Spinless electrons live in a row of cells, each with one d and one f orbital. The vertical transfer $V$ is produced by an electric field and vanishes with it. If an electron is shared coherently between the two orbitals of a cell, the cell carries an electric dipole proportional to

$$m=\langle d^\dagger f+f^\dagger d\rangle .$$

How large can $m$ be at temperature $T>0$? Pick one f orbital and replace its operator $f$ by $-f$, leaving all others alone. Let $O$ be the sum of all terms in the Hamiltonian that change sign. Then

$$m^2\le-\frac{\langle O\rangle}{kT}.$$

The reason is that the replacement turns a state with dipole $m$ into one with $-m$, and only $O$ tells the two apart. If $O$ is weak compared with $kT$, thermal states cannot differ much, so $m$ must be small.

Use the drawing to find $O$ in each case. "Ceiling" always means the limit obtained by reversing a single f orbital. At 300 K, $kT=25.85$ meV.

1. For the grey orbital in panel (a), find the ceiling on $|m|$. By what factor does it change if $T$ doubles? What remains when the field is removed at fixed $T$?
2. In panel (b), let $V\to0$ and $t_f=5$ meV. Find the ceiling for the grey orbital at 300 K. By what factor does it change if $T$ doubles? Which f orbitals in the row have a different ceiling, and what is it?
3. Long rows like (b) are stacked into a large simple cubic crystal, with the same $t_f$ between nearest f orbitals along all three axes. At what temperature does an f orbital inside the crystal have the ceiling that the grey one had at 300 K?

*Hint: if $F$ is a normalized fermion operator built from other orbitals, $f^\dagger F+F^\dagger f$ has eigenvalues between $-1$ and $1$.*

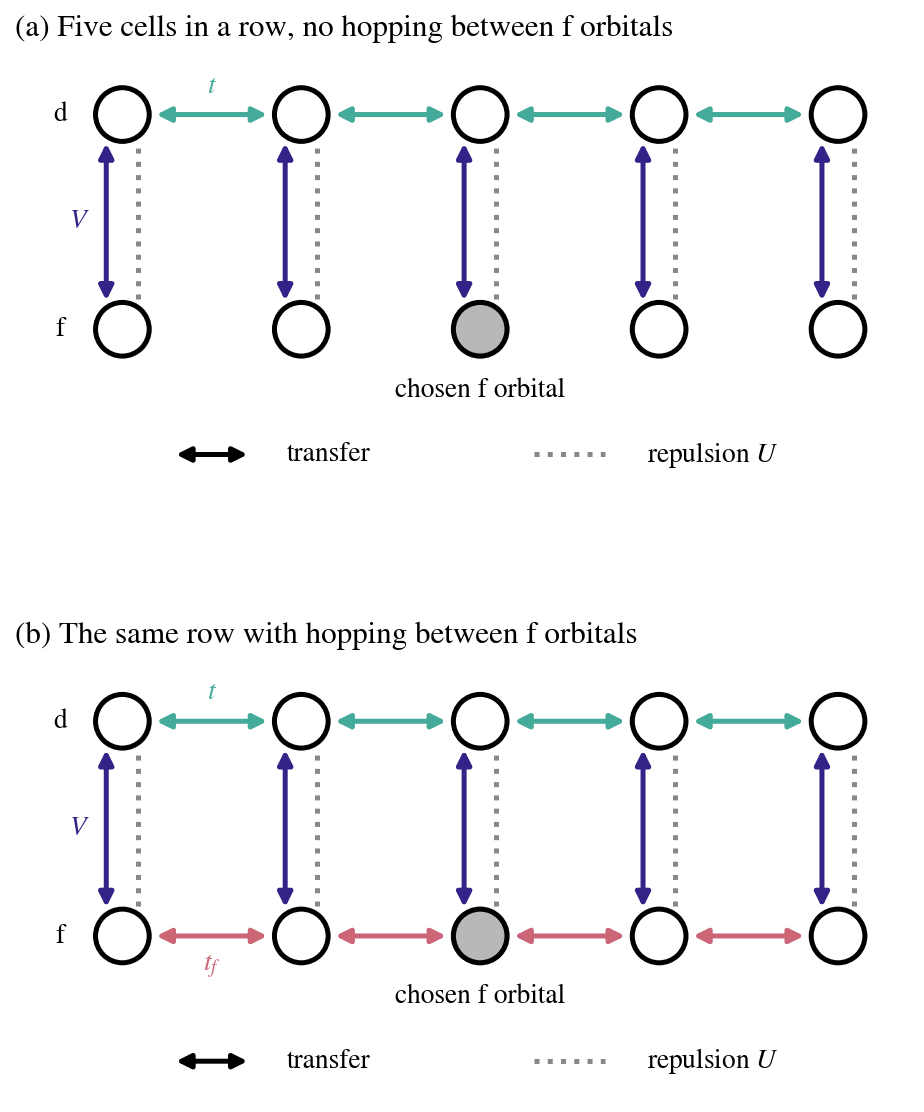

**Solution**

**1.** Two marks meet the grey circle in panel (a): a solid arrow and a dotted line. The dotted line stands for $U\,d^\dagger d\,f^\dagger f$. It contains the chosen operator twice, so the two signs cancel. The arrow contains it once and changes sign. Hence

$$O=V(d^\dagger f+f^\dagger d),\qquad \langle O\rangle=Vm .$$

The law reads $m^2\le-Vm/kT$. One factor of $m$ cancels:

$$|m|\le\frac{|V|}{kT}.$$

Doubling $T$ halves the ceiling. Removing the field brings it to zero, however strong $U$ is. Lengthening the row changes nothing, because no new mark reaches the grey circle. This f orbital therefore cannot take part in a spontaneous dipole order of this kind at any $T>0$.

**2.** In panel (b) two horizontal arrows also end on the grey circle. Call the f operators at their far ends $f_L$ and $f_R$. With $V\to0$,

$$O=t_f\left[f^\dagger(f_L+f_R)+\text{h.c.}\right]=\sqrt2\,t_f\,(f^\dagger F+F^\dagger f),\qquad F=\frac{f_L+f_R}{\sqrt2}.$$

The two hops do not add up to $2t_f$: the chosen orbital couples to a single normalized combination of its neighbours, so the amplitudes add in quadrature. By the hint, $-\langle O\rangle\le\sqrt2\,|t_f|$, and

$$|m|\le\sqrt{\frac{\sqrt2\,|t_f|}{kT}}=\sqrt{\frac{7.07}{25.85}}=0.52 .$$

No factor of $m$ cancels this time, so doubling $T$ lowers the ceiling only by $\sqrt2$.

The f orbitals at the two ends of the row are different, since each is touched by one horizontal arrow. Their ceiling is $\sqrt{5/25.85}=0.44$. Losing half the neighbours lowers it by only 16 per cent, a factor $2^{-1/4}$.

The five-cell row stays far below these ceilings. Reverse all five f operators at once: every horizontal arrow keeps its sign, and only the $V$ terms change. Without a field nothing changes, so $m=0$. In a large crystal this second argument loses its force, because the $V$ terms of all cells add up, however weak the field. The single-orbital ceiling holds at any size.

**3.** With $z$ equal hops ending on the chosen orbital, the same step gives

$$m^2\le\frac{\sqrt z\,|t_f|}{kT}.$$

The ceiling stays the same if $T$ grows as $\sqrt z$. Stacking raises $z$ from 2 to 6, so

$$T=300\ \text{K}\times\sqrt{6/2}\approx520\ \text{K}.$$

Three times as many neighbours call for only $\sqrt3$ times the temperature. The ceiling limits any dipole order that survives in the large crystal as the field is removed; it does not show that such order occurs.